# Ten conformal motions at a liquid–vapour critical point: limits, scaling and crossovers

Dear colleague,

Your cell holds CO₂ at its liquid–vapour critical point, a problem in $d=3$ dimensions. The conformal Killing equation gives ten independent infinitesimal motions there. Below I derive that count, find the regimes of every parameter in the motions, and locate the crossovers that separate them. The numbers belong to a model fluid with assumed parameters; they are the model's and not those of CO₂.

## The equation and its dimensions

Take flat Euclidean space with metric $\delta_{\mu\nu}$, sum over repeated indices, and displace each point by $x'_\mu=x_\mu+\varepsilon_\mu(x)$. To first order, lengths change by a local factor $1+\sigma(x)$ that is the same in all directions if

$$\partial_\mu\varepsilon_\nu+\partial_\nu\varepsilon_\mu=2\sigma\,\delta_{\mu\nu},\qquad \sigma=\frac{1}{d}\,\partial_\rho\varepsilon_\rho .$$

The second relation is the trace of the first. The equation contains no length, so any length in a solution enters as an integration constant.

It matters for a critical theory whose stress tensor $T_{\mu\nu}$ is symmetric, conserved and traceless. The current $T_{\mu\nu}\varepsilon_\nu$ then has divergence $T_{\mu\nu}\partial_\mu\varepsilon_\nu=\sigma T_{\mu\mu}=0$. Each solution $\varepsilon$ therefore supplies a conserved current.

## Why the solutions stop at second order

Let $\varepsilon$ be three times continuously differentiable on a connected open region. Differentiate the equation, write it with its indices permuted, add two copies and subtract the third:

$$\partial_\mu\partial_\nu\varepsilon_\rho=\delta_{\nu\rho}\partial_\mu\sigma+\delta_{\mu\rho}\partial_\nu\sigma-\delta_{\mu\nu}\partial_\rho\sigma .$$

Setting $\mu=\nu$ and summing gives $\partial^2\varepsilon_\rho=(2-d)\,\partial_\rho\sigma$. Differentiate once more, symmetrise, and use the original equation on the left:

$$\delta_{\kappa\rho}\,\partial^2\sigma=(2-d)\,\partial_\kappa\partial_\rho\sigma .$$

The trace is $2(d-1)\,\partial^2\sigma=0$. For $d>2$ this gives $\partial^2\sigma=0$, and then $\partial_\kappa\partial_\rho\sigma=0$. Hence $\sigma=\lambda+2b\cdot x$ with constants $\lambda$ and $b_\mu$. The second derivatives of $\varepsilon$ are now constants, and two integrations yield

$$\varepsilon_\mu=a_\mu+\omega_{\mu\nu}x_\nu+\lambda x_\mu+2(b\cdot x)x_\mu-b_\mu x^2,\qquad \omega_{\mu\nu}=-\omega_{\nu\mu}.$$

| Motion | Parameter | Dimension | Number | $d=3$ |
|---|---|---|---|---|
| translation | $a_\mu$ | length | $d$ | 3 |
| rotation | $\omega_{\mu\nu}$ | none | $d(d-1)/2$ | 3 |
| dilation | $\lambda$ | none | 1 | 1 |
| special conformal | $b_\mu$ | 1/length | $d$ | 3 |

The sum is $(d+1)(d+2)/2$, which is 10 for your cell.

To identify the group, write $x=V/Q$ and $x^2=P/Q$, so that $V^2-PQ=0$. Consider the linear flow

$$\dot V=\omega V+aQ-bP,\qquad \dot P=2a\cdot V+\lambda P,\qquad \dot Q=-2b\cdot V-\lambda Q .$$

Differentiating $V/Q$ reproduces $\varepsilon(x)$, and the flow conserves $V^2-PQ$ for all $V,P,Q$. Since $-PQ=(P-Q)^2/4-(P+Q)^2/4$, this form has $d+1$ positive signs and one negative sign. The flow has $(d+1)(d+2)/2$ independent parameters, which is the dimension of the algebra $so(d+1,1)$. It therefore fills that algebra, and the finite motions form the identity component of $SO(d+1,1)$, acting on space with a point at infinity added.

## The dimension $d$ as a parameter

**Low end.** At $d=1$ the Killing equation reads $2\varepsilon'=2\varepsilon'$, and every smooth $\varepsilon$ solves it. At $d=2$ it becomes

$$\partial_1\varepsilon_1=\partial_2\varepsilon_2,\qquad \partial_1\varepsilon_2=-\partial_2\varepsilon_1 ,$$

the Cauchy–Riemann equations for $\varepsilon(z)=\varepsilon_1+i\varepsilon_2$ with $z=x_1+ix_2$. Every holomorphic function is a local solution. The factor $2-d$, which killed the second derivatives of $\sigma$, has vanished.

Regularity on the whole sphere restores a finite count. With $w=1/z$, a term $z^m$ in $\varepsilon$ becomes $-w^{2-m}$. It is regular at $w=0$ for $m\le2$ and at $z=0$ for $m\ge0$. Three complex coefficients remain, or six real ones, in agreement with $(d+1)(d+2)/2$ at $d=2$. They generate the Möbius maps $z\to(\alpha z+\beta)/(\gamma z+\delta)$ with $\alpha\delta-\beta\gamma\neq0$.

The field $\varepsilon=-z^3$ shows what goes wrong otherwise. Its flow over a parameter $\tau$ is $z\to z/\sqrt{1+2\tau z^2}$, which has branch points at $z^2=-1/(2\tau)$ and so is no single-valued map of the sphere.

**High end.** The count is

$$\frac{(d+1)(d+2)}{2}=\frac{d^2}{2}\left(1+\frac{3}{d}+\frac{2}{d^2}\right).$$

Translations and rotations alone number $d(d+1)/2$, so conformal symmetry multiplies the count by $1+2/d$. This factor is $5/3$ in your cell and tends to 1 at large $d$.

**Crossover.** Rotations equal all other motions together when $d(d-1)/2=2d+1$, or $d^2-5d-2=0$. The positive root is $d=$ 5.37. Rotations are thus the minority up to $d=5$ and the majority from $d=6$.

## The four motions, small and large

Let $q$ be the cosine of the angle between $x$ and the vector parameter in question.

**Translation.** The dimensionless parameter is $\alpha=|a|/|x|$, and

$$|x+a|=|x|\sqrt{1+2\alpha q+\alpha^2}.$$

For small $\alpha$ this is $|x|(1+\alpha q+\dots)$; for large $\alpha$ it is $|a|(1+q/\alpha+\dots)$. The leading forms $|x|$ and $|a|$ meet at $\alpha=1$. Separations between two points are unchanged for every $a$.

**Rotation.** For a vector in the plane of rotation, the linearised motion through angle $\theta$ multiplies lengths by $\sqrt{1+\theta^2}$, whereas the finite rotation preserves them. The spurious stretch is $\theta^2/2$ at leading order for small $\theta$. For large $\theta$ the linearised factor is $\theta\,(1+1/(2\theta^2)+\dots)$. The crossover is at $\theta=1$ radian.

**Dilation.** The finite motion is $x\to e^\lambda x$. The linearised factor divided by the finite one is $(1+\lambda)e^{-\lambda}=1-\lambda^2/2+\dots$, which falls to zero for large positive $\lambda$. The two terms in $1+\lambda$ are equal at $\lambda=1$.

**Special conformal motion.** The finite map and its local length factor are

$$x'=\frac{x-b\,x^2}{1-2b\cdot x+b^2x^2},\qquad \Omega(x)=\frac{1}{1-2b\cdot x+b^2x^2}.$$

Expanding in $b$ returns the quadratic part of $\varepsilon$. In terms of $y=x/x^2$ the map reads $y'=y-b$, a translation of inverted space. With $\beta=|b||x|$,

$$\Omega=1+2\beta q+\beta^2(4q^2-1)+\dots\quad(\beta\to0),$$
$$\Omega=\beta^{-2}\left(1+\frac{2q}{\beta}+\dots\right)\quad(\beta\to\infty).$$

The leading forms meet at $\beta=1$, a distance $1/|b|$ from the origin. Far beyond it, space is folded towards one point:

$$x'=-\frac{b}{b^2}+\frac{1}{b^2}\left[y-\frac{2(b\cdot y)\,b}{b^2}\right]+\dots$$

The map has a pole at $x=b/b^2$. An observation ball of radius $L$ about the origin therefore stays clear of the pole if $|b|L<1$. Inside it, $\Omega$ lies between $(1+|b|L)^{-2}$ and $(1-|b|L)^{-2}$.

Take $L=$ 100 nm and $|b|=$ 0.001 nm⁻¹. Then $|b|L=$ 0.100, the pole is 1000 nm away, and $\Omega$ runs from 0.826 to 1.23 across the ball.

## What the special motions demand of correlations

Direct algebra with the finite map gives

$$|x'-y'|^2=\Omega(x)\,\Omega(y)\,|x-y|^2 ,$$

where $y$ now denotes a second point. A scalar field $A$ with scaling dimension $\Delta_A$ is called covariant if its correlations acquire a factor $\Omega^{-\Delta_A}$ at each point under the map.

Translations, rotations and dilations allow $\langle A(x)B(y)\rangle=C/|x-y|^{\Delta_A+\Delta_B}$. Covariance under the special motions requires in addition

$$C\left[\frac{\Omega(x)}{\Omega(y)}\right]^{(\Delta_A-\Delta_B)/2}=C .$$

For small $b$ the bracket with its power is $1+(\Delta_A-\Delta_B)\,b\cdot(x-y)+\dots$, so $C=0$ unless $\Delta_A=\Delta_B$. This condition separates conformal symmetry from scaling at the level of two points.

## A model fluid with two lengths

Conformal symmetry needs the observed separation $r$ to lie far from every intrinsic length. To see how it emerges, I take a Gaussian mean-field model for the order parameter $\phi$, the scaled density deviation, above the critical temperature $T_c$ on the critical isochore. The correlations in wave-vector space are

$$\hat G(k)=\frac{1}{(k^2+\xi^{-2})(1+\ell^2k^2)},\qquad \xi=\xi_0\,t^{-1/2},\qquad t=\frac{T-T_c}{T_c}.$$

Here $\xi$ is the correlation length and $\ell<\xi$ a microscopic length. The power of $t$ follows from the mean-field premise that $1/\hat G(0)$ is proportional to $t$. Partial fractions and the Fourier transform of $1/(k^2+m^2)$ in three dimensions, $e^{-mr}/(4\pi r)$, give

$$G(r)=\frac{g(r)}{4\pi r},\qquad g(r)=\frac{e^{-r/\xi}-e^{-r/\ell}}{1-\ell^2/\xi^2}.$$

Dimensional analysis is visible here: $g$ depends on $r/\xi$ and $r/\ell$ alone. In the double limit $\xi\to\infty$, $\ell\to0$ we have $g=1$ and $G=1/(4\pi r)$. The distance identity then makes $\phi$ covariant with $\Delta=1/2$. Wick's theorem for a Gaussian field of zero mean extends this to all correlations of $\phi$ at separate points.

A convenient diagnostic is the local exponent $n(r)=-d\ln G/d\ln r$, equal to $2\Delta=1$ in the conformal limit.

**Large side, $\ell\to0$.** Here $n=1+r/\xi$. For $r\ll\xi$ the leading correction is $r/\xi$; for $r\gg\xi$ the exponent grows as $r/\xi$. The two terms are equal at $r=\xi$, where $n=2$. At fixed $r$ the crossover in temperature lies at

$$\Delta T_\times=T_c\left(\frac{\xi_0}{r}\right)^2,\qquad n-1=\sqrt{\frac{T-T_c}{\Delta T_\times}} .$$

**Small side, $\xi\to\infty$.** With $u=r/\ell$, one finds $n=1-u/(e^u-1)$. This is $u/2+\dots$ for small $u$ and $1-u\,e^{-u}+\dots$ for large $u$. The halfway value $n=1/2$ is reached at $u=$ 1.26.

**Both lengths finite.** The two corrections to $n$ have opposite signs and cancel where $g'(r)=0$:

$$r_*=\frac{\ell}{1-\epsilon}\,\ln\frac{1}{\epsilon},\qquad \epsilon=\frac{\ell}{\xi}.$$

At that point $e^{-r_*/\ell}=\epsilon\,e^{-r_*/\xi}$, so

$$g(r_*)=\frac{\epsilon^{\epsilon/(1-\epsilon)}}{1+\epsilon}=1-\epsilon\ln\frac1\epsilon-\epsilon+\dots,\qquad \left.\frac{dn}{d\ln r}\right|_{r_*}=\frac{r_*^2}{\ell\xi}.$$

The exponent equals 1 at $r_*$ for every $\xi>\ell$. A single slope reading of 1 therefore does not establish conformal behaviour; the derivative of the slope must be small too. For small $\epsilon$ it is $\epsilon\ln^2(1/\epsilon)$ at leading order. At the opposite end, $\epsilon\to1$, the model gives $g=(r/2\ell)\,e^{-r/\ell}$ and $n=r/\ell$, with no plateau in $n$.

## Breaking of the symmetry at finite $\xi$

Keep $\ell\to0$ and apply a special motion to two points with midpoint $X$ and separation $r$. Divide the correlation at the mapped points by its conformal prediction:

$$B=\frac{G(|x'-y'|)\,\sqrt{\Omega(x)\Omega(y)}}{G(r)}=\exp\left[-\frac{|x'-y'|-r}{\xi}\right]=1-\frac{2\,b\cdot X\,r}{\xi}+\dots$$

The expansion is to first order in $b$. Two small quantities multiply: the strength of the motion, $b\cdot X$, and the distance from criticality, $r/\xi$. A dilation gives in the same way $B=\exp[-(e^\lambda-1)r/\xi]$, or $1-\lambda r/\xi+\dots$ for small $\lambda$. It carries $r$ to the correlation length at $\lambda=\ln(\xi/r)$.

## Numbers for the three-dimensional model

The assumed parameters are $T_c=$ 300 K, $\xi_0=$ 0.2 nm and $\ell=$ 0.3 nm. Choose $T-T_c=$ 0.003 K and a separation $r=$ 10 nm.

| Quantity | Model value |
|---|---|
| reduced temperature $t$ | 1.00 × 10⁻⁵ |
| correlation length $\xi$ | 63.2 nm |
| ratio $\epsilon=\ell/\xi$ | 0.00474 |
| dilation from $\ell$ to $\xi$, $\ln(\xi/\ell)$ | 5.35 |
| balance point $r_*$ | 1.61 nm |
| $g(r_*)$ | 0.970 |
| $dn/d\ln r$ at $r_*$ | 0.137 |
| exponent $n$ at the chosen $r$ | 1.16 |
| crossover offset $\Delta T_\times$ at that $r$ | 0.120 K |

The exponent in the table uses both lengths. At this separation it agrees with $1+r/\xi$ to better than one part in a million, so the departure from 1 comes from the correlation length.

The exponent $n$ climbs from near zero below $\ell$, flattens close to the conformal value 1, and rises again towards $\xi$; the flat stretch lengthens as $T$ approaches $T_c$. The curves show $n$ with both lengths included against the separation $r$, for temperature offsets of 0.003 K, 3 × 10⁻⁴ K and 3 × 10⁻⁵ K, with $\ell=$ 0.3 nm, $\xi_0=$ 0.2 nm and $T_c=$ 300 K held fixed.

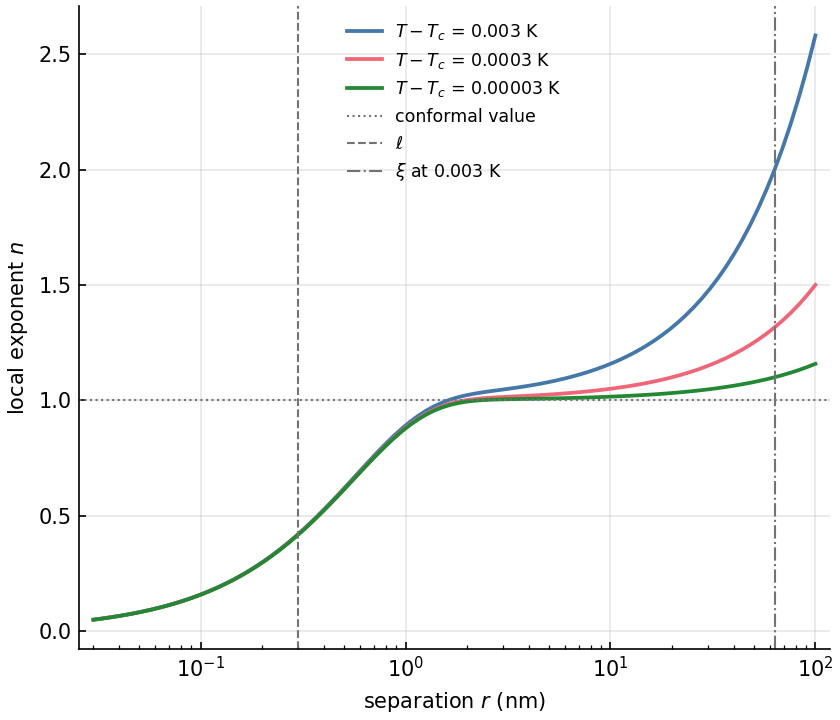

Suppose you want $n-1$ below 0.01 at the same separation. The large-side formula requires $T-T_c<$ 1.20 × 10⁻⁵ K. The square root in $n-1$ sets this price: a tenfold smaller deviation needs a hundredfold smaller temperature offset.

For the special motion, use the earlier $|b|$, put the midpoint at 50 nm from the origin along $b$, and set the pair across $b$. Both points lie inside the observation ball. The full exponential gives $B=$ 0.9831, and the first-order formula gives 0.9842.

For planning your measurement, the crossovers are these:

| Parameter | Simple regime | Crossover |
|---|---|---|
| translation | $\lvert a\rvert\ll\lvert x\rvert$ | $\lvert a\rvert=\lvert x\rvert$ |
| rotation, linearised | $\theta\ll1$ | $\theta=1$ |
| dilation, linearised | $\lvert\lambda\rvert\ll1$ | $\lambda=1$ |
| special motion | $\lvert b\rvert\lvert x\rvert\ll1$ | $\lvert x\rvert=1/\lvert b\rvert$ |
| correlation length | $r\ll\xi$ | $r=\xi$ |
| microscopic length | $r\gg\ell$ | $r=$ 1.26 $\ell$ |
| temperature offset | $T-T_c\ll\Delta T_\times$ | $T-T_c=\Delta T_\times$ |

The first four rows concern the ten motions themselves and follow from the Killing equation. The last three concern the model fluid and set the window $\ell\ll r\ll\xi$ in which its correlations follow those motions.